# Response of the Fermi-level rise in a thin metal film

I model a Cu film of thickness $d$ = 2 nm as independent electrons between hard walls at zero temperature. I assume a density $n$ = 8.5 × 10²² cm⁻³ and a mass $m$ = 1 $m_e$, with $m_e$ the free-electron mass, so the results are the model's. Energies count from the bulk band bottom. The bulk has $k_0=(3\pi^2n)^{1/3}$ and $E_0=\hbar^2k_0^2/2m$. How does the rise $\Delta=E_F-E_0$, with film and bulk at equal density, respond when I change one condition?

## Baseline

Occupied subband $j$ holds $(k_F^2-j^2\pi^2/d^2)/2\pi$ electrons per area, spin included. I write $\kappa_0=k_0d/\pi$ and $\kappa=k_Fd/\pi=N+f$, with integer $N$ and $0\le f<1$. Requiring $nd$ electrons per area gives

$$\tfrac23\kappa_0^3=\sum_{j=1}^{N}(\kappa^2-j^2)=\tfrac23\kappa^3-\tfrac12\kappa^2-\kappa B_2+\tfrac13B_3,\tag{1}$$

where $B_2=f^2-f+\tfrac16$ and $B_3=f^3-\tfrac32f^2+\tfrac12f$. Both average to zero over $f$, and I smooth by dropping them. The deficit of states $-\kappa^2/2$ is then made up by $\kappa\simeq\kappa_0+\tfrac14$. To first order in $1/k_0d$,

$$k_F-k_0=\frac{\pi}{4d},\qquad \frac{\Delta}{E_0}=\frac{\pi}{2k_0d},\qquad \Delta=\frac{\pi\hbar^2k_0}{4md}\propto\frac{n^{1/3}}{md}.\tag{2}$$

With $E_0$ = 7.05 eV, this gives $\Delta$ = 0.407 eV, or 5.77% of $E_0$. Solving (1) unsmoothed gives $N$ = 8 and $\Delta$ = 0.435 eV.

## Predictions

- **Half the thickness.** The same deficit per area falls on half as many electrons, so $\Delta$ should double.
- **Twice the density.** The wavevector shift stays, but the band is steeper at $k_0$, so $\Delta$ should grow by $2^{1/3}$. The fraction $\Delta/E_0$ shrinks by that factor.
- **Twice the mass.** Equation (1) contains no mass, so the wavevectors stay and $\Delta$ halves.
- **Biaxial stretch by $\varepsilon$ = 1%.** I take a linearly elastic (001) film with stress-free faces, at fixed electron number and mass. Its normal strain is $-r\varepsilon$, with $r=2C_{12}/C_{11}$ = 1.44 from the compiled room-temperature Cu values $C_{11}$ = 168.3 GPa and $C_{12}$ = 121.2 GPa (Blaschke). Thinning outweighs the dilution $\delta\ln n=-(2-r)\varepsilon$, so $\Delta$ should grow: $\delta\ln\Delta=(4r-2)\varepsilon/3$ = 1.25%.

## Calculation

I evaluate both equations at the changed parameters, each against its own baseline.

| Change | Change of $\Delta$ from (2), % | From unsmoothed (1), % |
|---|---|---|
| Half thickness | +100.0 | +97.3 |
| Twice density | +26.0 | +22.7 |
| Twice mass | -50.0 | -50.0 |
| Stretch | +1.28 | -1.00 |

The first three signs agree; the stretch reverses. To see why, I write $\Delta=(\hbar^2\pi^2/2md^2)(\kappa^2-\kappa_0^2)$. At fixed $N$, the sum in (1) gives

$$\frac{\partial(\kappa^2-\kappa_0^2)}{\partial\kappa_0}=\frac{2\kappa_0(\kappa_0-N)}{N}\simeq2f-\tfrac12.$$

Since $\kappa^2-\kappa_0^2\simeq\kappa_0/2$, a small change at fixed mass gives, to leading order in $1/\kappa_0$,

$$\delta\ln\Delta=-2\,\delta\ln d+(4f-1)\,\delta\ln\kappa_0.\tag{3}$$

Averaging over $f$ recovers the scaling in (2). The stretch has $\delta\ln\kappa_0=-\tfrac23(1+r)\varepsilon$, so its effect turns negative for $f>(1+4r)/[4(1+r)]$ = 0.693. Here $f$ runs from 0.923 to 0.777, above that threshold throughout, and (3) at the midpoint gives -1.02%. The smoothed law thus fixes the leading size of $\Delta$, while its slope also depends, at leading order, on the filling of the top subband.

The thickness $d$ varies in the plot, at fixed $n$ = 8.5 × 10²² cm⁻³ and $m$ = 1 $m_e$: the unsmoothed $\Delta$ follows the $1/d$ fall of (2) overall, but has a cusp wherever a new subband starts to fill. At fixed density (3) gives a logarithmic slope $4f-3$, so $\Delta$ rises with $d$ just before each cusp. The baseline film, with $d$ = 2 nm and $f$ = 0.923, lies on such a rising part, where the two curves slope in opposite directions.

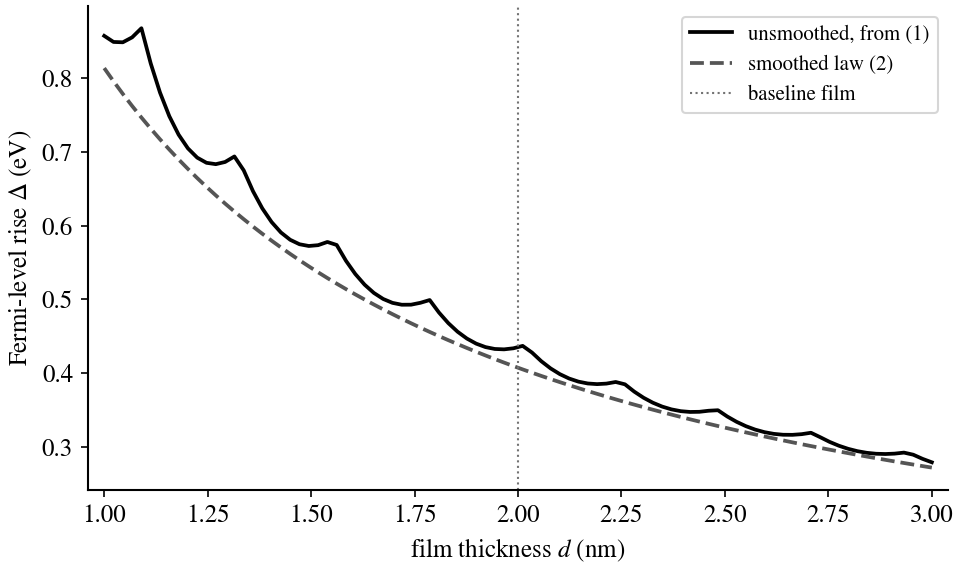

